# The gate-voltage equation of the symmetric double gate

## Model and conventions

An undoped semiconductor film of permittivity $\varepsilon$ and intrinsic density $n_i$ fills $-t/2\le x\le t/2$. Each face carries an oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, followed by a metal gate. Both gates have the same work function and the same voltage $V_g$, measured from the source. Units are SI, permittivities are absolute, $q>0$ is the elementary charge, $k$ is Boltzmann's constant and $T$ is the uniform temperature. We abbreviate

$$\phi_t=\frac{kT}{q},\qquad C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}},\qquad r=\frac{\varepsilon\,t_{ox}}{\varepsilon_{ox}\,t}.$$

The results hold under three premises.

1. The channel is long and laterally uniform: Poisson's equation is kept in the coordinate $x$, and its derivatives along the channel are dropped.
2. The space charge of the film consists of electrons that obey Boltzmann statistics. Holes and quantum confinement are left out.
3. The oxides and interfaces hold no charge and pass no current, and the electron quasi-Fermi level is constant across the film.

Let $E_F$ be the Fermi level of the source. The potential $\psi$ is defined so that the intrinsic level is $E_i=E_F-q\psi$. The channel voltage $V$ is defined so that the electron quasi-Fermi level is $E_{Fn}=E_F-qV$. With $W_g$ the work function of the gates and $W_i$ that of the intrinsic film, $\Delta\phi=(W_g-W_i)/q$. The subscript $0$ on $\psi$ and $n$ marks the centre of the film, and $s$ marks its surface.

## Problem 1. Poisson's equation and its first integral

*Write the equation for the mirror-symmetric potential $\psi(x)$ and integrate it once.*

**Solution.** Boltzmann statistics give the electron density

$$n=n_i\,e^{(E_{Fn}-E_i)/kT}=n_i\,e^{(\psi-V)/\phi_t}.$$

The charge density is $-qn$, so Poisson's equation reads

$$\psi''=\frac{q n_i}{\varepsilon}\,e^{(\psi-V)/\phi_t}. \tag{1}$$

Mirror symmetry requires $\psi'(0)=0$. Since $\psi''>0$, the potential and the electron density have their minimum at the centre and rise toward both faces.

Multiply (1) by $\psi'$ and use $n\psi'=\phi_t n'$, which holds because $V$ does not depend on $x$. This gives $\tfrac12(\psi'^2)'=(kT/\varepsilon)\,n'$. Integration from the centre yields

$$\psi'^2=\frac{2kT}{\varepsilon}\,(n-n_0). \tag{2}$$

## Problem 2. The potential profile

*Integrate (2). Express the profile through one dimensionless parameter $b$ and find the range of $b$.*

**Solution.** Put $y=e^{-(\psi-\psi_0)/2\phi_t}$, so that $n=n_0/y^2$ and $y(0)=1$. For $x>0$ we have $\psi'>0$ and $y<1$, and (2) becomes

$$y'=-\frac{y\,\psi'}{2\phi_t}=-\kappa\sqrt{1-y^2},\qquad \kappa=\sqrt{\frac{q^2n_0}{2\varepsilon kT}}.$$

Separation of variables gives $\arccos y=\kappa x$. Hence $y=\cos\kappa x$, which extends to $x<0$ by symmetry.

Define $b=\kappa t/2$. The density is then

$$n(x)=\frac{n_0}{\cos^2(2bx/t)},\qquad n_0=\frac{8\varepsilon kT}{q^2t^2}\,b^2. \tag{3}$$

Introduce the dimensionless constant

$$\Lambda=\frac{2}{t}\sqrt{\frac{2\varepsilon kT}{q^2n_i}},$$

for which $n_0/n_i=\Lambda^2b^2$. The relation $\psi=V+\phi_t\ln(n/n_i)$ now gives

$$\psi(x)=V+2\phi_t\ln\frac{\Lambda b}{\cos(2bx/t)}. \tag{4}$$

A positive $n_0$ requires $b>0$. A finite potential throughout the film requires that the cosine have no zero for $|x|\le t/2$. Therefore $0<b<\pi/2$.

The parameter measures the nonuniformity of the film, since

$$\frac{n_s}{n_0}=\frac{1}{\cos^2b},\qquad \psi_s-\psi_0=-2\phi_t\ln\cos b.$$

The centre potential is bounded, $\psi_0-V<2\phi_t\ln(\pi\Lambda/2)$, whereas the surface potential grows without bound as $b\to\pi/2$.

## Problem 3. The total charge

*Let $-Q$ be the electron charge of the whole film per unit area of one face. Find $Q(b)$ by integration and confirm it with Gauss's law.*

**Solution.** Integrating (3) across the film gives

$$Q=q\,n_0\int_{-t/2}^{t/2}\frac{dx}{\cos^2(2bx/t)}=q\,n_0\,t\,\frac{\tan b}{b}.$$

Inserting $n_0$, we obtain

$$\boxed{Q=\frac{8\varepsilon kT}{q\,t}\,b\tan b.} \tag{5}$$

For the second route, differentiate (4):

$$\psi'(x)=\frac{4\phi_t b}{t}\tan\frac{2bx}{t}.$$

Each face carries a displacement of magnitude $\varepsilon\psi'(t/2)=(4\varepsilon\phi_t/t)\,b\tan b$. By Gauss's law $Q$ is the sum over the two faces, $Q=2\varepsilon\psi'(t/2)$, which reproduces (5).

From here on we write

$$Q=Q_*\,g,\qquad Q_*=\frac{8\varepsilon kT}{q\,t},\qquad g=b\tan b.$$

## Problem 4. The gate-voltage equation

*Relate $b$ to the gate voltage. Show that every gate voltage determines one value of $b$.*

**Solution.** The local vacuum level is $E_F+W_i-q\psi$ in the film and, by continuation of $\psi$, in the oxide. At the gate it equals $E_F-qV_g+W_g$. The potential at the outer face of each oxide is therefore $V_g-\Delta\phi$.

The oxide holds no charge, so its field is uniform and it takes up the voltage $V_{ox}=V_g-\Delta\phi-\psi_s$. Continuity of the displacement at $x=t/2$ gives $C_{ox}V_{ox}=\varepsilon\psi'(t/2)=Q/2$. With (5) and the definition of $r$,

$$V_{ox}=\frac{Q}{2C_{ox}}=4r\,\phi_t\,b\tan b. \tag{6}$$

Equation (4) at the surface gives

$$\psi_s-V=2\phi_t\,(\ln\Lambda+\ln b-\ln\cos b). \tag{7}$$

The sum of (6) and (7) is $V_g-\Delta\phi-V$. Division by $2\phi_t$ yields

$$\boxed{\frac{q(V_g-\Delta\phi-V)}{2kT}=\ln\!\left(\frac{2}{t}\sqrt{\frac{2\varepsilon kT}{q^2n_i}}\right)+\ln b-\ln\cos b+2r\,b\tan b.} \tag{8}$$

In units of $2\phi_t$, the first two terms on the right are $\psi_0-V$, the third is the rise from centre to surface, and the fourth is the oxide voltage.

For the uniqueness proof, write (8) as

$$V_g-\Delta\phi-V=V_0+2\phi_tF(b),$$

$$V_0=2\phi_t\ln\Lambda,\qquad F(b)=\ln b-\ln\cos b+2r\,b\tan b.$$

On $0<b<\pi/2$ every term of

$$F'(b)=\frac1b+\tan b+2r\left(\tan b+\frac{b}{\cos^2b}\right)$$

is positive. Moreover $F\to-\infty$ as $b\to0$, and $F\to+\infty$ as $b\to\pi/2$. By the intermediate value theorem and monotonicity, (8) has one root for each real value of $V_g-\Delta\phi-V$. Since $g$ also increases with $b$, the charge rises with $V_g$ and falls with $V$.

## Problem 5. Weak and strong inversion

*Find the relation between charge and gate voltage at the two ends of the range of $b$.*

**Solution.** For weak inversion, define the charge of a film that lies uniformly at the potential $V_g-\Delta\phi$:

$$Q_w=q\,n_i\,t\,e^{(V_g-\Delta\phi-V)/\phi_t}.$$

Exponentiating twice (8) and using $q\,n_i\,t\,\Lambda^2=Q_*$ gives $Q_w=Q_*\,b^2e^{4rg}/\cos^2b$. Dividing (5) by this expression, we find

$$\frac{Q}{Q_w}=\frac{\sin2b}{2b}\,e^{-4rg}. \tag{9}$$

Both factors are below 1 and tend to 1 as $b\to0$. Thus $Q_w$ is an upper bound on $Q$ and is its weak-inversion limit. In this limit the electrons fill the film uniformly, and the charge is proportional to $t$ and independent of $t_{ox}$.

For strong inversion, substitute $b/\cos b=g/\sin b$ in (8) and use $(Q_*/\Lambda)^2=8\varepsilon kTn_i$. The result, valid for every $b$, is

$$V_g-\Delta\phi-V=\frac{Q}{2C_{ox}}+\phi_t\ln\frac{Q^2}{8\varepsilon kTn_i}-2\phi_t\ln\sin b. \tag{10}$$

The last term is positive and vanishes as $b\to\pi/2$. The two remaining terms form the strong-inversion law, in which the film thickness does not appear.

## Problem 6. Capacitance and threshold

*Find $C=\partial Q/\partial V_g$ and the swing $S=\partial V_g/\partial\log_{10}Q$ at fixed $V$. Define the threshold as the point where $C$ reaches half the capacitance $2C_{ox}$ of the two oxides, and show that this point is unique.*

**Solution.** Differentiating $V_g=\Delta\phi+\psi_s+Q/(2C_{ox})$ with respect to $Q$ gives a series combination:

$$\frac1C=\frac{1}{C_s}+\frac{1}{2C_{ox}},\qquad C_s=\frac{dQ}{d\psi_s}.$$

From (7), $d\psi_s/db=2\phi_t(1+g)/b$. From the definition of $g$, $b\,g'=g+g^2+b^2$. Hence

$$C_s=\frac{4\varepsilon}{t}\,h,\qquad h=g+\frac{b^2}{1+g}.$$

Because $2C_{ox}=2\varepsilon/(rt)$, we have $C_s/(2C_{ox})=2rh$. Together with $S=(Q/C)\ln10$ this gives

$$\frac{C}{2C_{ox}}=\frac{2rh}{1+2rh},\qquad S=2\phi_t\,g\left(\frac1h+2r\right)\ln10. \tag{11}$$

As $b\to0$, $g/h\to\tfrac12$ and $g\to0$, so $S\to\phi_t\ln10$. As $b\to\pi/2$, $h\to\infty$ and $C\to2C_{ox}$.

The threshold condition $C=C_{ox}$ becomes

$$2r\,h(b_{th})=1. \tag{12}$$

At this point a small increase of the gate voltage is shared equally between the oxide voltage and the surface potential. To see that the point is unique, differentiate $h$:

$$h'=g'\left[1-\frac{b^2}{(1+g)^2}\right]+\frac{2b}{1+g}.$$

Since $\tan b>b$, we have $1+g>1+b^2>b$, so the bracket is positive. Thus $h$ rises monotonically from 0 to infinity, and (12) has one root, which is fixed by $r$. At the source end, where $V=0$, the threshold voltage is

$$V_{th}=\Delta\phi+V_0+2\phi_tF(b_{th}). \tag{13}$$

## Problem 7. Threshold of a silicon film at 400 K

*A silicon film has $t=$ 10 nm and $t_{ox}=$ 1.5 nm and is held at 400 K. Use the compiled values for silicon at room temperature: a band gap $E_g=$ 1.12 eV (listed by Wing 2021) and a static dielectric constant of 11.7 (Ioffe Institute). Assume that both apply unchanged at the working temperature.*

*The other parameters of the model are assumed: equal effective densities of states $N_c=N_v=$ 3 × 10¹⁹ cm⁻³ at the working temperature, an oxide dielectric constant of 4, and $\Delta\phi=$ −0.1 V. Find the threshold voltage and the state of the film at threshold, at the source end.*

**Solution.** The numbers below rest on the assumed parameters and are those of the model. The thermal voltage is $\phi_t=$ 34.5 mV. The intrinsic density $n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}$ is 2.64 × 10¹² cm⁻³. The constants of (5) and (8) follow:

- $r=$ 0.439
- $\Lambda=$ 822
- $V_0=$ 0.463 V
- $Q_*/q=$ 1.78 × 10¹² cm⁻²

Equation (12) requires $h=$ 1.14, and its root is $b_{th}=$ 0.788. There $g=$ 0.793 and $F=$ 0.808. Equation (13) gives

**$V_{th}=$ 0.418 V.**

By (4) and (6), this voltage is made up as follows.

| Contribution | Formula | Value (mV) |
|---|---|---|
| Work-function difference | $\Delta\phi$ | -100.0 |
| Centre potential | $2\phi_t\ln(\Lambda b_{th})$ | 446.3 |
| Rise from centre to surface | $-2\phi_t\ln\cos b_{th}$ | 24.1 |
| Oxide voltage | $4r\phi_t\,b_{th}\tan b_{th}$ | 48.0 |

Equation (5) gives a sheet density $Q/q=$ 1.41 × 10¹² cm⁻². By (3), the electron density is 1.11 × 10¹⁸ cm⁻³ at the centre and 2.23 × 10¹⁸ cm⁻³ at the surfaces. At threshold the centre therefore holds 50 percent of the surface density.

## Problem 8. The same film near threshold

*For the device of Problem 7 at $V=0$, find the charge, capacitance and swing at five gate voltages from 0.30 V to 0.50 V. Locate the Fermi level, estimate the hole density, and compare the two limiting laws with the full solution at threshold.*

**Solution.** For each gate voltage, solve $F(b)=(V_g-\Delta\phi-V_0)/(2\phi_t)$ for its single root in $(0,\pi/2)$. Then evaluate (5), (9) and (11).

| $V_g$ (V) | $F$ | $b$ | $Q/q$ (cm⁻²) | $Q/Q_w$ | $C/2C_{ox}$ | $S$ (mV per decade) |
|---|---|---|---|---|---|---|
| 0.30 | -0.909 | 0.341 | 2.16 × 10¹¹ | 0.747 | 0.165 | 102 |
| 0.35 | -0.184 | 0.538 | 5.74 × 10¹¹ | 0.465 | 0.322 | 139 |
| 0.40 | 0.541 | 0.727 | 1.15 × 10¹² | 0.219 | 0.459 | 196 |
| 0.45 | 1.266 | 0.882 | 1.91 × 10¹² | 0.0850 | 0.559 | 267 |
| 0.50 | 1.992 | 1.001 | 2.79 × 10¹² | 0.0291 | 0.632 | 345 |

The ratio $C/2C_{ox}$ passes through $\tfrac12$ between the third and fourth rows, in agreement with $V_{th}$. In every row the swing exceeds its weak-inversion limit $\phi_t\ln10$, which is 79.4 mV per decade.

The largest electron density occurs at the surfaces in the last row and equals 6.15 × 10¹⁸ cm⁻³. The conduction-band edge lies $kT\ln(N_c/n_s)$ above the Fermi level there, which is 1.6 $kT$. The Fermi level thus stays below the band edge in all five cases.

Holes in equilibrium with the source would have the density $p=n_i^2/n$, so that $p/n\le(\Lambda b)^{-4}$. This bound is largest in the first row, where it equals 1.6 × 10⁻¹⁰.

At threshold, (9) gives $Q/Q_w=$ 0.158, so the weak-inversion law overestimates the charge by a factor of 6.3. The strong-inversion law omits the last term of (10) and so underestimates the gate voltage needed for the threshold charge by 23.7 mV.

The full charge stays below both limiting laws as it bends away from the exponential $Q_w$ and approaches the strong-inversion curve. The figure shows $Q/q$ from (5) and (8) and from the two laws against $V_g$, for $t=$ 10 nm, $t_{ox}=$ 1.5 nm, $T=$ 400 K and $V=0$. At the marked threshold, $V_{th}=$ 0.418 V, the strong-inversion law is already the closer of the two.

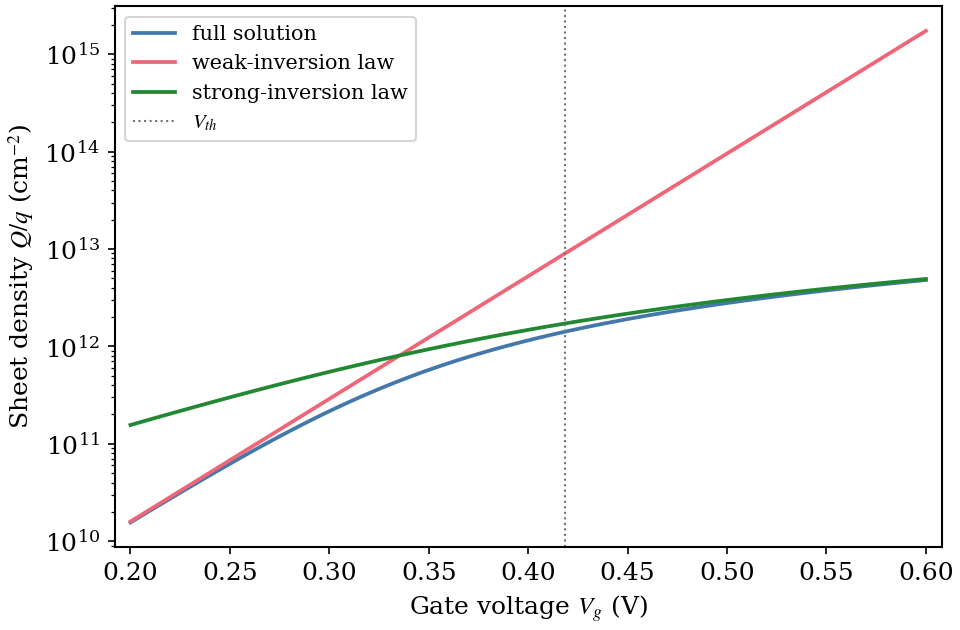

